## Hamiltonian of a particle with arbitrary spin and finite size

### Premises and conventions

We use Heaviside–Lorentz units with $\hbar=c=1$, $e^2=4\pi\alpha$ and the metric $(+,-,-,-)$; repeated indices are summed. A particle of mass $M$, charge $q\neq0$ and spin $s$, with $[s_i,s_j]=i\epsilon_{ijk}s_k$, moves in an external potential $A^\mu$. We write $\mathbf E=-\nabla A^0-\partial_t\mathbf A$, $\mathbf B=\nabla\times\mathbf A$ and $\boldsymbol\pi=\mathbf p-q\mathbf A$. There are three premises.

1. The particle, elementary or composite, stays in its ground multiplet. Its momenta are small compared with $M$, and the field varies slowly on the scales of its size and its excitation frequencies. Its Hamiltonian is a series of local operators acting on a wave function with $2s+1$ components.
2. The dynamics is invariant under gauge transformations, proper Lorentz transformations, space inversion and time reversal. The current $J^\mu$ is a four-vector.
3. Operators are ordered by dimension, with $\boldsymbol\pi$, $\nabla$ and $\partial_t$ counting one and $\mathbf E$ and $\mathbf B$ counting two. We keep dimensions up to three, which omits $\boldsymbol\pi^4$ and products of two field strengths.

### The allowed operators

Gauge invariance lets the potentials enter through $qA^0$, $\boldsymbol\pi$ and the field strengths. The free energy $\sqrt{M^2+\mathbf p^2}$ is independent of spin, so after subtraction of $M$ the kinetic term is $\boldsymbol\pi^2/2M$.

Any matrix in spin space is a sum of irreducible tensors of rank $l\le 2s$ built from $\mathbf s$. These are even under inversion and acquire the sign $(-1)^l$ under time reversal. The first three are $1$, $s_i$ and

$$S_{ij}=\tfrac12(s_is_j+s_js_i)-\tfrac13 s(s+1)\,\delta_{ij}.$$

At dimension two, $\mathbf s\cdot\mathbf B$ is allowed and $\mathbf s\cdot\mathbf E$ is forbidden by inversion. At dimension three, inversion excludes $\partial_t\mathbf E$ and all products of $\mathbf B$ with one $\nabla$ or $\boldsymbol\pi$, and time reversal excludes $\mathbf s\cdot\partial_t\mathbf B$. Two Hermitian tensors remain. The gradient $\partial_iE_j$ is even under time reversal and couples to ranks 0 and 2. The product $\pi_iE_j+E_j\pi_i$ is odd and couples to rank 1. Hence

$$
\begin{aligned}
H={}&qA^0+\frac{\boldsymbol\pi^2}{2M}-\frac{gq}{2M}\,\mathbf s\cdot\mathbf B-\frac{qC}{4M^2}\,\mathbf s\cdot(\mathbf E\times\boldsymbol\pi-\boldsymbol\pi\times\mathbf E)\\
&-\frac q6R^2\,\nabla\cdot\mathbf E-\frac{qQ}{2s(2s-1)}\,S_{ij}\,\partial_iE_j ,
\end{aligned}\tag{1}
$$

with real constants $g$, $C$, $R^2$ and $Q$. The terms linear in $\mathbf s$ are absent for $s=0$, and the last term is absent for $s<1$. The magnetic moment is $gq\,\mathbf s/2M$, so $g$ refers to the particle's own charge and mass.

The last two terms are normalised like the energy of a static charge distribution $\varrho(\mathbf x)$, whose Taylor expansion contains $-\tfrac12\partial_iE_j\int\varrho\,x_ix_j\,d^3x$. The trace part gives $qR^2=\int\varrho\,r^2d^3x$. The traceless part gives $qQ=\int\varrho\,(3z^2-r^2)\,d^3x$ in the state $m=s$, where $S_{zz}=s(2s-1)/3$.

### Matrix elements of the current

Take plane waves of unit density, with energies $\mathcal E$ and $\mathcal E'$, and put $\mathbf P=(\mathbf p+\mathbf p')/2$ and $\mathbf k=\mathbf p'-\mathbf p$. To first order in the potential the transition matrix element is

$$\langle\mathbf p'|H_{\rm int}|\mathbf p\rangle=\rho\,\tilde A^0-\mathbf j\cdot\tilde{\mathbf A},\qquad \tilde A^\mu=\int e^{-i\mathbf k\cdot\mathbf x}A^\mu\,d^3x .$$

The effective and the relativistic theory give the same amplitude if the spin matrices $(\rho,\mathbf j)$ equal $\langle p'|J^\mu(0)|p\rangle$.

A gradient acting on a field becomes $i\mathbf k$. For the part containing $A^0$ we have $\tilde{\mathbf E}=-i\mathbf k\tilde A^0$, and therefore

$$\partial_iE_j\to k_ik_j\tilde A^0,\qquad \mathbf E\times\mathbf p-\mathbf p\times\mathbf E\to\tilde{\mathbf E}\times(\mathbf p+\mathbf p')=-2i\,(\mathbf k\times\mathbf P)\,\tilde A^0 .$$

Likewise $\mathbf s\cdot\mathbf B\to i(\mathbf s\times\mathbf k)\cdot\tilde{\mathbf A}$. Equation (1) then gives, through second order in the momenta for $\rho$ and first order for $\mathbf j$,

$$\rho(\mathbf P,\mathbf k)=q\left[1-\frac{R^2k^2}{6}-\frac{Q\,S_{ij}k_ik_j}{2s(2s-1)}+\frac{iC}{2M^2}\,\mathbf s\cdot(\mathbf k\times\mathbf P)\right],\tag{2}$$

$$\mathbf j(\mathbf P,\mathbf k)=\frac qM\left[\mathbf P+\frac{ig}{2}\,\mathbf s\times\mathbf k\right].\tag{3}$$

### Lorentz covariance fixes the spin–orbit term

In the Breit frame, $\mathbf P=0$, the particle goes from $-\mathbf k/2$ to $\mathbf k/2$ at the fixed energy $\mathcal E_B=M\sqrt{1+\tau}$, where $\tau=k^2/4M^2$. A boost with velocity $\mathbf v=\mathbf P/M$ leads to the general frame; corrections to $\mathbf v$ and to $\mathbf k$ are of third order in the momenta.

We define the spin states of a moving particle by applying the pure boost $L(\mathbf u)=e^{-i\mathbf u\cdot\mathbf K}$, with rapidity $\mathbf u\simeq\mathbf p/M$, to the states at rest. The boost generators obey $[K_i,K_j]=-i\epsilon_{ijk}\mathcal J_k$, where $\boldsymbol{\mathcal J}$ generates rotations. Thus $[-i\mathbf v\cdot\mathbf K,-i\mathbf u\cdot\mathbf K]=i(\mathbf v\times\mathbf u)\cdot\boldsymbol{\mathcal J}$, and the Baker–Campbell–Hausdorff formula gives, through second order,

$$L(\mathbf v)L(\mathbf u)=L(\mathbf u+\mathbf v)\left[1+\tfrac i2(\mathbf v\times\mathbf u)\cdot\boldsymbol{\mathcal J}\right].$$

On a state at rest $\boldsymbol{\mathcal J}=\mathbf s$. The boost therefore turns the spin by the Wigner rotation

$$D(\mathbf u)=1+\tfrac i2(\mathbf v\times\mathbf u)\cdot\mathbf s .\tag{4}$$

States of unit density are covariantly normalised states divided by $\sqrt{2\mathcal E}$. The transformation of the time component of the current then reads, with $\gamma_v=(1-v^2)^{-1/2}$,

$$\rho(\mathbf P,\mathbf k)=\frac{\gamma_v\mathcal E_B}{\sqrt{\mathcal E\mathcal E'}}\;D\!\left(\frac{\mathbf k}{2M}\right)\left[\rho(0,\mathbf k)+\mathbf v\cdot\mathbf j(0,\mathbf k)\right]D^\dagger\!\left(-\frac{\mathbf k}{2M}\right).\tag{5}$$

Since $\gamma_v\mathcal E_B=(\mathcal E+\mathcal E')/2$, the prefactor differs from one at order $(\mathcal E-\mathcal E')^2/M^2$, which is of fourth order in the momenta. Two terms depend on $\mathbf P$ at second order. By (3), the moving magnetic moment contributes

$$\mathbf v\cdot\mathbf j(0,\mathbf k)=\frac{igq}{2M^2}\,\mathbf s\cdot(\mathbf k\times\mathbf P).$$

The two rotations act on the leading term $q$ and give the Thomas precession term,

$$q\,D\!\left(\frac{\mathbf k}{2M}\right)D^\dagger\!\left(-\frac{\mathbf k}{2M}\right)=q-\frac{iq}{2M^2}\,\mathbf s\cdot(\mathbf k\times\mathbf P).$$

Adding them and comparing with (2), we find

$$C=g-1 .\tag{6}$$

No particular representation of $\mathbf s$ was used, so (6) holds for every nonzero spin. The constants $R^2$ and $Q$ appear identically on both sides of (5) and are left free.

### Charge radius and Darwin–Foldy constant

Because $S_{ij}$ has zero trace in spin space, the spin average of the Breit-frame density is $\bar\rho=q(1-R^2k^2/6+\dots)$. A charge radius is defined by choosing a form factor $G(k^2)$ with $G(0)=1$, and the Darwin–Foldy constant $\delta_s$ accounts for the remainder:

$$r_E^2=-6\,\frac{dG}{dk^2}\bigg|_{k=0},\qquad R^2=r_E^2+\frac{\delta_s}{M^2}.\tag{7}$$

Below, $\Delta^\mu=p'^\mu-p^\mu$, and each vertex is divided by $2\sqrt{\mathcal E\mathcal E'}=2\mathcal E_B$ to obtain the current.

**Spin 0.** The conserved vertex is $qF\,(p+p')^\mu$, so $\bar\rho=qF$. The choice $G=F$ gives $\delta_0=0$.

**Spin 1/2.** With the Dirac and Pauli form factors, the vertex in its Gordon form is

$$q\,\bar u'\left[(F_1+F_2)\gamma^\mu-F_2\,\frac{(p+p')^\mu}{2M}\right]u .$$

Insert $u=\sqrt{\mathcal E+M}\,\big(\chi,\ \boldsymbol\sigma\cdot\mathbf p\,\chi/(\mathcal E+M)\big)$. In the Breit frame $\bar u'\gamma^0u=2M\chi'^\dagger\chi$ and $\bar u'u=2\mathcal E_B\chi'^\dagger\chi$, so

$$\bar\rho=q\,\frac{M}{\mathcal E_B}\left[F_1+F_2-(1+\tau)F_2\right]=\frac{q\,G_E}{\sqrt{1+\tau}},\qquad G_E=F_1-\tau F_2 .$$

Choose the Sachs form factor, $G=G_E$. The expansion $(1+\tau)^{-1/2}=1-k^2/8M^2+\dots$ then gives $\delta_{1/2}=3/4$.

**Spin 1.** With polarisation four-vectors $\varepsilon$ and $\varepsilon'$, define three form factors by the vertex

$$-q\left\{\left[G_1\,\varepsilon'^*\!\cdot\varepsilon-G_3\frac{(\varepsilon\cdot\Delta)(\varepsilon'^*\!\cdot\Delta)}{2M^2}\right](p+p')^\mu+G_2\left[\varepsilon^\mu(\varepsilon'^*\!\cdot\Delta)-\varepsilon'^{*\mu}(\varepsilon\cdot\Delta)\right]\right\}.$$

Let $\mathbf k$ point along $z$. For $m=\pm1$ the polarisations are transverse and $\rho=qG_1$. For $m=0$ they are $\varepsilon=(-k/2,0,0,\mathcal E_B)/M$ and $\varepsilon'=(k/2,0,0,\mathcal E_B)/M$. Then $\varepsilon'\cdot\varepsilon=-(1+2\tau)$ and $\varepsilon\cdot\Delta=\varepsilon'\cdot\Delta=-\mathcal E_Bk/M$, which yields

$$\rho=q\,(G_1+2\tau G_Q),\qquad G_Q=G_1-G_2+(1+\tau)G_3 .$$

By (2), the densities for $m=0$ and $m=\pm1$ differ by $qQk^2/2$, so $Q=G_Q(0)/M^2$. The average over the three states is

$$\bar\rho=qG_C,\qquad G_C=G_1+\tfrac23\tau G_Q .$$

The choice $G=G_C$ gives $\delta_1=0$. The choice $G=\sqrt{1+\tau}\,G_C$, normalised as for spin 1/2, gives $\delta_1=3/4$. The choice $G=G_1$ gives $\delta_1=-M^2Q$. All three describe the same $R^2$. For any spin, multiplying $G$ by $(1+\tau)^a$ lowers $r_E^2$ by $3a/2M^2$ and raises $\delta_s$ by $3a/2$, so a radius must be specified together with its convention.

### The Hamiltonian

Under premises 1–3, equations (1), (6) and (7) give

$$
\boxed{\begin{aligned}
H={}&qA^0+\frac{\boldsymbol\pi^2}{2M}-\frac{gq}{2M}\,\mathbf s\cdot\mathbf B-\frac{q(g-1)}{4M^2}\,\mathbf s\cdot(\mathbf E\times\boldsymbol\pi-\boldsymbol\pi\times\mathbf E)\\
&-\frac q6\left(r_E^2+\frac{\delta_s}{M^2}\right)\nabla\cdot\mathbf E-\frac{qQ}{2s(2s-1)}\,S_{ij}\,\partial_iE_j
\end{aligned}}\tag{8}
$$

with $\delta_0=0$, $\delta_{1/2}=3/4$ and $\delta_1=0$ when the radius is defined by $F$, $G_E$ and $G_C$ respectively.

### Illustration: the deuteron in the H–D isotope shift

Let the particle be a nucleus of charge $q=e$ in the Coulomb field of a point electron, so that $\nabla\cdot\mathbf E=-e\,\delta^3(\mathbf r)$. We use first-order perturbation theory on Schrödinger states with reduced mass $\mu=m_eM/(m_e+M)$. The spin-dependent terms of (8) have zero trace over the nuclear spin, so at this order they leave the hyperfine centroid of a level unchanged.

The $\nabla\cdot\mathbf E$ term becomes $\tfrac{2\pi}{3}\alpha R^2\delta^3(\mathbf r)$. With $|\psi_{nS}(0)|^2=(\mu\alpha)^3/\pi n^3$, it shifts an $S$ level by

$$\Delta\mathcal E_{nS}=\frac{2\alpha^4\mu^3R^2}{3n^3}.$$

The 1S–2S interval carries the factor $1/8-1=-7/8$. With $\hbar$ and $c$ restored, its frequency changes by

$$\Delta\nu=-\kappa\left[r_E^2+\delta_s\left(\frac{\hbar}{Mc}\right)^2\right],\qquad\kappa=\frac{7\alpha^4\mu^3c^4}{12\,h\hbar^2}.\tag{9}$$

Consider a model proton with spin 1/2, mass $m_p$ and an assumed Sachs radius of 0.85 fm. The model deuteron has spin 1, mass 2.0136 amu, an assumed radius of 2.1 fm defined by $G_C$, and an assumed quadrupole moment $Q$ of 0.3 fm². Equation (9) gives the following model values.

| Atom | $\delta_s$ | $\kappa$ (kHz/fm²) | Radius term (kHz) | Darwin–Foldy term (kHz) | $\Delta\nu$ (kHz) |
|---|---|---|---|---|---|
| H | 3/4 | 1368.4 | -988.7 | -45.4 | -1034.1 |
| D | 0 | 1369.5 | -6039.5 | 0 | -6039.5 |

The $\nabla\cdot\mathbf E$ term thus contributes -5005.5 kHz to the isotope shift $\nu_{\rm D}-\nu_{\rm H}$ of the model.

The same model deuteron has a radius of 2.0980 fm in the convention $\delta_1=3/4$, and of 2.1703 fm in the convention $G=G_1$. Each radius, used with its own $\delta_1$, reproduces this isotope shift. Combining $\delta_1=3/4$ with the radius defined by $G_C$ would instead add 0.00830 fm² to $R^2$ and displace the result by -11.4 kHz. The level shift determines the sum $r_E^2+\delta_s/M^2$, and the choice of form factor determines how that sum is divided.

The deuteron radius $r_E$ is varied in the figure, which shows the contribution of (9) to $\nu_{\rm D}-\nu_{\rm H}$ in the three conventions, with the proton radius fixed at 0.85 fm and $Q$ at 0.3 fm². At equal $r_E$, the curve for $\delta_1=3/4$ lies 11.4 kHz below that for $G_C$, and the curve for $G_1$ lies 410.9 kHz above it. Each curve meets the model value of -5005.5 kHz at the radius that belongs to its own convention.

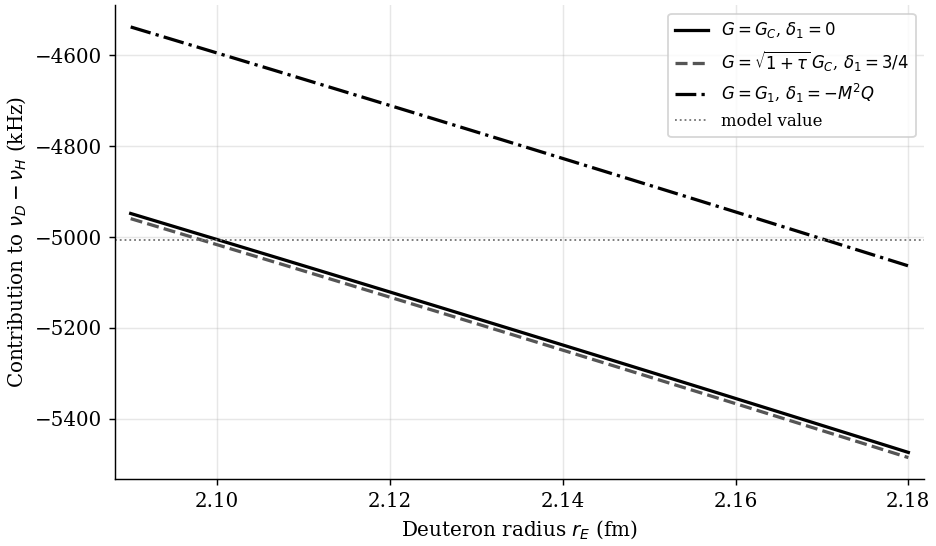

